SATURATION BOUND ON DAMAGE ENERGY AT HIGH ION ENERGY

A carbon ion of higher energy enters a carbon solid with more energy to spend. How much of the extra energy can end up as atomic motion? In reduced units, with nuclear stopping Sn(x) = ln(x)/(2x) and electronic stopping Se(x) = k√x, the damage energy gained on raising the ion energy from e to any higher value e₂ in the same regime obeys

ν(e₂) − ν(e) ≤ [ln(e) + 2]/(k√e).

The right-hand side does not contain e₂. Two derivations follow. At each "Predict", cover the lines below and answer before reading on.

1. QUANTITIES AND PREMISES

Ion and target atoms are of the same kind, with atomic number Z. Let a be the screening length of their interaction, N the number of target atoms per volume, R the path length and q the elementary charge. The units are

energy unit: E_L = 2Z²q²/(4πε₀a)
reduced energy: x = E/E_L
reduced path: ρ = πa²NR.

Stopping is energy loss per path, both reduced. It is counted as positive. Damage energy is also measured in units of E_L.

The damage energy ν(x) is the average energy that ends as atomic motion when one atom starts with energy x. It includes the contributions of all generations of recoils. The rest, x − ν(x), goes to electrons.

The premises shared by both derivations are:

(A) The target is unbounded and random, with its atoms at rest. The moving atom makes independent, elastic two-body collisions at a finite rate. A recoil that receives energy T starts with all of T, so no binding energy is subtracted. It then behaves like an ion of energy T.

(B) Between collisions, electrons act as a continuous drag, dx/dρ = −Se(x). Energy given to electrons does not return to atomic motion.

(C) For e ≤ x ≤ e₂, the two stopping laws above hold, with k > 0 and e ≥ 1.

(D) An atom that starts with less energy does not leave more damage energy: ν(y) ≤ ν(x) when y ≤ x ≤ e₂.

Write dσ(x,T) for the expected number of collisions per unit reduced path with transfer between T and T + dT. Then

Sn(x) = ∫ T dσ(x,T).

For like atoms the largest transfer is T = x, reached in a head-on collision.

Predict: the scattering law dσ = dT/(4xT²), with T running from 1/x to x, is a concrete example. Which Sn does it give?

Answer: the integral of T dσ is [ln(x) − ln(1/x)]/(4x) = ln(x)/(2x), the law in (C). The derivations below use Sn and do not need this particular dσ.

One more fact follows from the definition. A recoil of energy T cannot leave more atomic motion than it received, so

ν(T) ≤ T.

2. FIRST DERIVATION: A BALANCE OVER A SHORT PATH

This route finds a bound on the slope dν/dx and integrates it. It takes ν and dσ to be continuous in energy, and ν to be continuously differentiable for e ≤ x ≤ e₂.

Step 1. Let an ion of energy x travel a short reduced path s. To first order in s there are two cases.

With probability s dσ(x,T) the ion makes a collision with transfer T. Two moving atoms then remain, with energies x − T and T.

With probability 1 − s∫dσ(x,T) it makes no collision. Its energy then falls to x − s Se(x).

Predict: how do you write ν(x) in terms of these outcomes?

Answer: the average final damage energy is the same whether you count it before or after the short path. Hence

ν(x) = s∫dσ(x,T) [ν(x − T) + ν(T)] + [1 − s∫dσ(x,T)] ν(x − s Se(x)) + o(s),

where o(s) vanishes faster than s.

Step 2. Expand the last ν to first order:

ν(x − s Se) = ν(x) − s Se dν/dx + o(s).

Cancel ν(x) on both sides, divide by s and let s go to zero. The result is

Se(x) dν/dx = ∫dσ(x,T) [ν(x − T) + ν(T) − ν(x)].

Predict: you do not know ν. Which two facts from Section 1 still put a ceiling on the bracket?

Answer: premise (D) gives ν(x − T) − ν(x) ≤ 0, and energy conservation gives ν(T) ≤ T. The bracket is therefore at most T, and

Se(x) dν/dx ≤ ∫ T dσ(x,T) = Sn(x).

The transfer T was not assumed to be small, so head-on collisions are included.

Step 3. Divide by Se, which is positive, and insert the two laws:

dν/dx ≤ Sn(x)/Se(x) = ln(x)/(2k x^(3/2)).

Predict: an antiderivative of the right-hand side has the form −[ln(x) + c]/(k√x). What must c be?

Answer: differentiate the trial form. The logarithm contributes −1/(k x^(3/2)), and the factor 1/√x contributes [ln(x) + c]/(2k x^(3/2)). Their sum is

[ln(x) + c − 2]/(2k x^(3/2)).

This matches the required function when c = 2.

Step 4. Integrate from e to e₂:

ν(e₂) − ν(e) ≤ [ln(e) + 2]/(k√e) − [ln(e₂) + 2]/(k√e₂).

Since e₂ > 1, the subtracted term is positive. Dropping it makes the right-hand side larger, so

ν(e₂) − ν(e) ≤ [ln(e) + 2]/(k√e).

This is the stated bound. The line before it is a tighter bound for a known final energy e₂.

3. SECOND DERIVATION: FOLLOWING COMPLETE HISTORIES

This route uses neither the equation for dν/dx nor a derivative of ν. It follows the ion from e₂ downwards and stops the count when its energy first reaches e or less.

Step 1. Check that this moment arrives. Drag alone takes the ion from e₂ to e over the reduced path

∫ dx/(k√x) from e to e₂ = 2(√e₂ − √e)/k.

Collisions can only lower the ion's energy further, because the target atoms are at rest. Every history therefore reaches e or less within this finite path.

Step 2. In one history, let T₁, T₂, … be the transfers in collisions that begin while the ion is above e. Let Y be the ion's energy when the count stops.

Predict: can Y be smaller than e?

Answer: yes. If drag carries the ion to e, then Y = e. If a collision carries it past e, then Y < e. The whole transfer in that last collision belongs to the list of T values.

Write ⟨…⟩ for the average over histories. The damage energy of the original ion is the sum of what the listed recoils leave and what the ion leaves afterwards:

ν(e₂) = ⟨ν(T₁) + ν(T₂) + …⟩ + ⟨ν(Y)⟩.

Because Y ≤ e, premise (D) gives ν(Y) ≤ ν(e). With ν(T) ≤ T for each recoil,

ν(e₂) − ν(e) ≤ ⟨T₁ + T₂ + …⟩.

The damage gain is now bounded by the average energy that the ion hands to atoms while it is above e.

Step 3. Find that average. When the ion has energy x, the next path element dρ adds Sn(x) dρ to the expected transfer. This holds whatever happened earlier, because the collisions are independent and their rate depends on the current energy. Adding all path elements gives

⟨T₁ + T₂ + …⟩ = ⟨∫ Sn(x(ρ)) dρ⟩,

where each integral ends when the count stops.

Predict: in one history, how much path can the ion spend in a narrow energy interval dx?

Answer: if drag carries the ion through the interval, the path is dx/Se(x). If a collision makes it jump over the interval, the path is zero. The ion's energy never rises, so it cannot pass through the interval a second time.

Since Sn(x) ≥ 0 for x ≥ 1, filling in the skipped intervals cannot lower the integral. In every history,

∫ Sn(x(ρ)) dρ ≤ ∫ [Sn(x)/Se(x)] dx, with x from e to e₂.

The average over histories obeys the same bound.

Step 4. Evaluate the energy integral with a variable suited to slowing down. Put

x = e·exp(2w), so dx = 2x dw.

Energy is proportional to the square of velocity, so w is the logarithm of the ion's velocity relative to its velocity at energy e.

Predict: what happens to the power x^(3/2) in the denominator?

Answer: the factor x from dx reduces it to √x = √e·exp(w). The integrand becomes

[Sn/Se] dx = [ln(e) + 2w] exp(−w) dw/(k√e).

The upper limit is w₂ = ½ ln(e₂/e). The integrand is not negative for w ≥ 0, so extending the limit to infinity gives an upper bound. This is a mathematical extension of a positive integral. It does not require the stopping laws to hold physically above e₂.

The two integrals needed are

∫ exp(−w) dw = 1 and ∫ w exp(−w) dw = 1, each from 0 to infinity.

Therefore

ν(e₂) − ν(e) ≤ [ln(e) + 2]/(k√e).

The logarithm comes from the nuclear stopping at the starting energy e. The added 2 comes from the growth of that logarithm at higher velocities.

4. A CARBON-IN-DIAMOND MODEL

Consider carbon ions between 500 and 2000 keV in diamond, modelled as a random carbon target. Set Z = 6. Take an assumed screening length a = 0.018 nm and an assumed drag coefficient k = 0.13. The model also assumes that both stopping laws hold over this whole energy interval.

The energy unit is E_L = 5.76 keV. The reduced energies at the two ends are

e = 86.8 and e₂ = 347.

Both exceed 1, as premise (C) requires.

Predict: the ion receives 1500 keV more energy. Will the bound allow all of it to become damage energy?

Answer: the bound is 5.34 in reduced units. Multiplication by E_L gives 30.7 keV. At most 2.0 percent of the added energy can become damage energy in this model.

If the final energy is kept in the calculation, the tighter bound from the first derivation gives 12.1 keV. The larger value covers every final energy at which the premises still hold.

The tighter bound rises from zero and flattens towards the larger value, staying below it at every final energy shown. Both bounds on the damage energy gain are plotted against the final ion energy, for a fixed starting energy of 500 keV with Z = 6, a = 0.018 nm and k = 0.13. Beyond 2000 keV the curve is only a mathematical continuation of the two stopping laws, outside the interval assumed for the model.

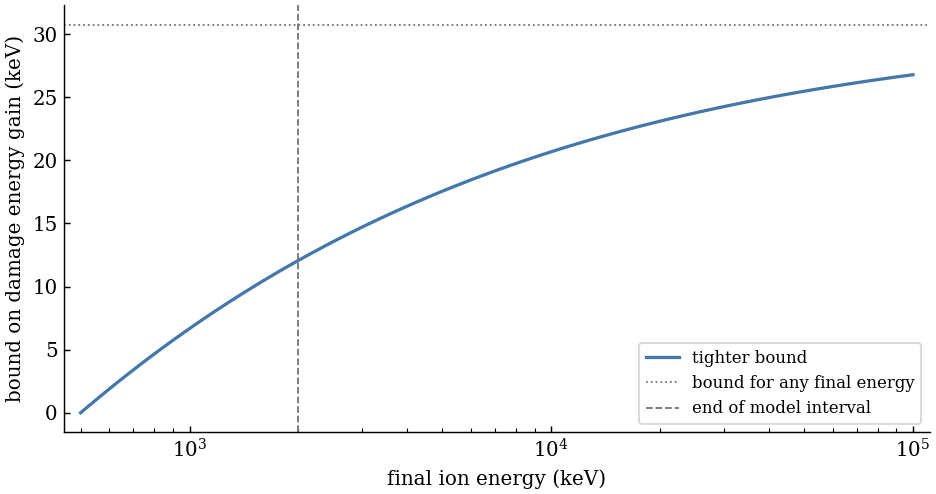

Try one more case. Start at 1000 keV instead of 500 keV, which doubles e. Does the bound fall by the factor 1/√2?

The denominator alone would give that factor, but ln(e) in the numerator grows. The new bound is 24.1 keV, which is 0.783 times the old one. This ratio lies between 1/√2 and 1. It stays below 1 because the derivative of the bound with respect to e is −Sn(e)/Se(e), which is negative for e > 1.

5. WHAT EACH ROUTE ASSUMES

Both routes use premises (A), (B) and (C), together with ν(T) ≤ T. Both are written for like atoms, so one function ν describes the ion and its recoils. Neither assumes that Sn is small compared with Se, and neither expands ν in the transfer T.

The first derivation also assumes that ν and dσ are continuous in energy and that ν has a continuous derivative between e and e₂. It uses premise (D) at every energy x in that interval, in the form ν(x − T) ≤ ν(x).

The second derivation needs no derivative of ν. It uses premise (D) at the starting energy alone, in the form ν(Y) ≤ ν(e) for Y ≤ e. In exchange, it relies on the ion's history: the collision rate depends on the current energy, and that energy never rises.

Final check: which route still works if ν has a kink between e and e₂? The second does as it stands, because it compares damage energies without differentiating them.